\section*{Non-integrable phase factor and the thermal kernel in a uniform field}

\subsection*{Statement}

A spinless particle of charge $q$ and mass $m$ moves in the infinite $xy$ plane with $H=\boldsymbol\Pi^2/2m$, where $\boldsymbol\Pi=-i\hbar\nabla-q\mathbf A$ (SI units). A path $C$ from $\mathbf r'$ to $\mathbf r$ carries the phase factor
\begin{equation}
W_C(\mathbf r,\mathbf r')=\exp\Big[\frac{iq}{\hbar}\int_C\mathbf A\cdot d\mathbf l\Big].
\end{equation}
Under a gauge change $\mathbf A\to\mathbf A+\nabla\chi$, $\psi\to e^{iq\chi/\hbar}\psi$, with $\chi$ smooth and single-valued,
\begin{equation}\label{gauge}
W_C\to e^{iq\chi(\mathbf r)/\hbar}\,W_C\,e^{-iq\chi(\mathbf r')/\hbar}.
\end{equation}
Let $B=\partial_xA_y-\partial_yA_x>0$ be uniform, and put $\omega_c=|q|B/m$, $\ell^2=\hbar/(|q|B)$ and $u=\beta\hbar\omega_c/2$ with $\beta>0$. With $W$ taken on the straight line, the thermal kernel $K=\langle\mathbf r|e^{-\beta H}|\mathbf r'\rangle$ is
\begin{equation}\label{kernel}
K=W(\mathbf r,\mathbf r')\,\frac{m\omega_c}{4\pi\hbar\sinh u}\exp\Big[-\frac{m\omega_c}{4\hbar}\coth u\;|\mathbf r-\mathbf r'|^2\Big].
\end{equation}
For a simple polygon of area $S$, with vertices numbered counterclockwise and $\mathbf r_{n+1}=\mathbf r_1$,
\begin{equation}\label{loop}
\prod_{j=1}^nW(\mathbf r_{j+1},\mathbf r_j)=e^{iqBS/\hbar},
\end{equation}
and the corresponding product of kernels has the same phase. The factor thus depends on the path: it is non-integrable.

\subsection*{Proof}

The integral of $\nabla\chi$ along $C$ is $\chi(\mathbf r)-\chi(\mathbf r')$, which gives \eqref{gauge}. Stokes' theorem gives \eqref{loop}.

Since $H\to e^{iq\chi/\hbar}He^{-iq\chi/\hbar}$, the kernel transforms like $W$, so it suffices to prove \eqref{kernel} in one gauge. Choose $\mathbf A=\frac12B\,\hat{\mathbf z}\times\boldsymbol\rho$ with $\boldsymbol\rho=\mathbf r-\mathbf r'$, for which $W=1$. On functions of $\rho=|\boldsymbol\rho|$ the angular-momentum term of $H$ vanishes, and $\partial_\beta K=-HK$ becomes
\begin{equation}
\partial_uK=\ell^2\nabla^2K-\frac{\rho^2}{4\ell^2}K .
\end{equation}
The form $K=f(u)\exp[-g(u)\rho^2/4\ell^2]$ solves this if $g'=1-g^2$ and $f'=-gf$. Take $g=\coth u$ and $f=1/(4\pi\ell^2\sinh u)$. As $u\to0$ the width shrinks to zero and the integral over the plane, $1/\cosh u$, tends to 1, so $K\to\delta(\boldsymbol\rho)$ as required. This proves \eqref{kernel}. Because $K/W$ is positive, products of $K$ and of $W$ share their phase.

\subsection*{Inverse problem}

Model graphene as a honeycomb lattice of unknown bond length $a$. Its Hamiltonian $h$ moves an electron ($q<0$) between nearest neighbours with the Peierls amplitude $-tW(\mathbf r,\mathbf r')$, where $t>0$ is unknown. At $B=30$ T two gauge-invariant quantities are supplied.

The first is the phase $-\varphi$ of the product of six amplitudes counterclockwise around a hexagon. The second is the ratio $R=|F(\mathbf r,\mathbf r')|/F(\mathbf r',\mathbf r')$ for the energy filter $F=\exp(-h^2/E^2)$. Its two sites lie on one sublattice, a distance $Na$ apart along a bond direction, with $N=60$.

The data are made for the exercise. Their standard errors are independent, and $B$, $E$ and $N$ are taken as error-free.

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\
\hline
$\varphi$ & $(2.39\pm 0.01)$ mrad\\
$R_1$, at $E_1=120$ meV & $0.347\pm 0.002$\\
$R_2$, at $E_2=60$ meV & $0.437\pm 0.002$
\end{tabular}
\end{center}

Find $a$ and $t$. Assume $a\ll\ell$, which removes the $2\pi$ ambiguity of $\varphi$, and $E\ll t$, and keep $h$ to first order in $a\boldsymbol\Pi/\hbar$ about its two band-touching points (valleys).

\subsection*{Solution}

With $L=-\ln R$,
\begin{equation}\label{inverse}
a^2=\frac{2\hbar\varphi}{3\sqrt3\,|q|B},\qquad
\tanh u=\frac{N^2\varphi}{6\sqrt3\,L},\qquad
t^2=\frac{2uE^2}{\sqrt3\,\varphi}.
\end{equation}
There is one solution when $0<R<R_\infty=\exp[-N^2\varphi/(6\sqrt3)]$, and none for $R\ge R_\infty$. From $\varphi$ and $R_1$ follow $u=1.05$ and the model's parameters
\begin{equation}
a=(0.1421\pm 0.0003)\ \mathrm{nm},\qquad
t=(2.704\pm 0.015)\ \mathrm{eV}.
\end{equation}
The ratios $a/\ell=0.030$ and $E_1/t=0.044$ are small, as assumed.

To prove \eqref{inverse}, first apply \eqref{loop} to a hexagon, $S=3\sqrt3\,a^2/2$. Then $\varphi=S/\ell^2$, which gives $a$.

Next take the bonds from sublattice 1 to sublattice 2 as $\boldsymbol\delta_j=a(\cos\theta_j,\sin\theta_j)$, with $\theta_j=2\pi j/3$ and $j=0,1,2$. Write the wave function as an envelope times $e^{\pm i\mathbf k\cdot\mathbf r}$, where $\mathbf k=4\pi\hat{\mathbf y}/(3\sqrt3\,a)$ locates the valleys. To first order, bond $j$ acts on the envelope as $-te^{\pm i\theta_j}(1+i\boldsymbol\delta_j\cdot\boldsymbol\Pi/\hbar)$. Summing over $j$, and using $h_{21}=h_{12}^\dagger$ and $[\Pi_x,\Pi_y]=i\hbar qB$, gives
\begin{equation}
h_{12}=-iv(\Pi_x\pm i\Pi_y),\qquad
(h^2)_{11}=v^2(\boldsymbol\Pi^2\pm\hbar qB),\qquad
v=\frac{3ta}{2\hbar}.
\end{equation}
In each valley $F$ is therefore a constant times the kernel \eqref{kernel}, with $\beta/2m=v^2/E^2$. For a separation along $x$ the factors $e^{\pm i\mathbf k\cdot(\mathbf r-\mathbf r')}$ equal 1, so both valleys contribute the same Gaussian and the constants cancel in $R$. Hence
\begin{equation}
L=\frac{N^2a^2}{4\ell^2}\coth u,\qquad
u=\frac{\hbar^2v^2}{\ell^2E^2}=\frac{9t^2a^2}{4E^2\ell^2}.
\end{equation}
Substituting $a^2/\ell^2=2\varphi/(3\sqrt3)$ yields \eqref{inverse}. The condition on $R$ follows because $\tanh u$ rises monotonically from 0 to 1.

\subsection*{Propagation of errors}

Differentiate \eqref{inverse} logarithmically, using $d\ln\tanh u=2\,du/\sinh2u$ and $dL=-dR/R$. With $G=\sinh(2u)/(2u)$,
\begin{equation}
\frac{da}{a}=\frac{d\varphi}{2\varphi},\qquad
\frac{du}{u}=G\Big(\frac{d\varphi}{\varphi}+\frac{dR}{RL}\Big),\qquad
\frac{dt}{t}=\frac{G-1}{2}\,\frac{d\varphi}{\varphi}+\frac G2\,\frac{dR}{RL}.
\end{equation}
To first order, independent errors add in quadrature:
\begin{equation}
\frac{\sigma_a}{a}=\frac{\sigma_\varphi}{2\varphi},\qquad
\frac{\sigma_t}{t}=\frac12\sqrt{(G-1)^2\Big(\frac{\sigma_\varphi}{\varphi}\Big)^2+G^2\Big(\frac{\sigma_R}{RL}\Big)^2}.
\end{equation}
At $E_1$ the amplification is $G=1.92$, which gives the errors quoted above. The shared datum $\varphi$ correlates $a$ and $t$, with coefficient $(G-1)(\sigma_a/a)/(\sigma_t/t)=0.35$.

For the narrower filter $E_2$ the inferred parameters predict $u=4.20$ and $R=0.4368$, in agreement with $R_2$ within its error. Here, however, $G=267$, and the limit $R_\infty=0.4370$, reached as $t\to\infty$, also lies within that error. The datum $R_2$ therefore checks the relation between the Gaussian width and the flux phase, but sets no upper bound on $t$.

Why does one filter determine $t$ while the other does not? The plot shows $R=\exp[-(N^2a^2/4\ell^2)\coth u]$ against $t$ for $E_1=120$ meV and $E_2=60$ meV, with $B=30$ T, $N=60$ and $a=0.1421$ nm held fixed. The curve for $E_1$ is still rising where it crosses the datum $R_1$ at $t=2.70$ eV, whereas the curve for $E_2$ has already levelled off near $R_\infty=0.437$, so every larger $t$ fits $R_2$ as well.

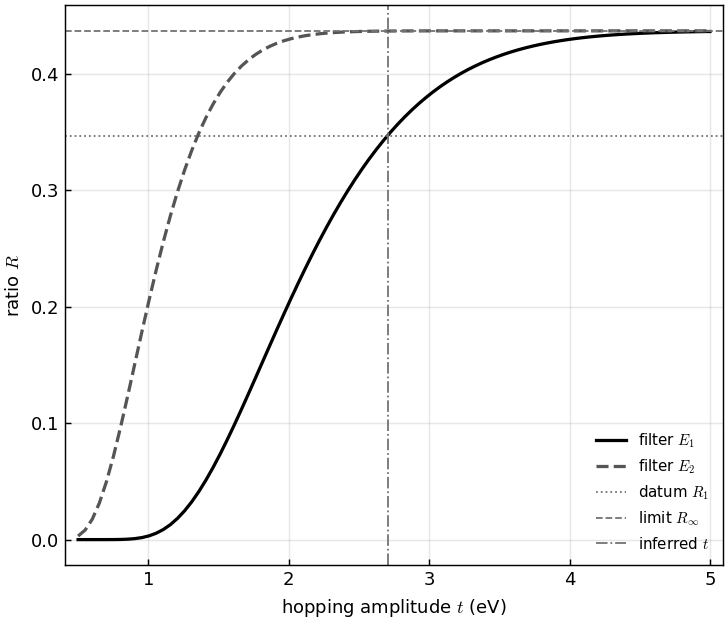

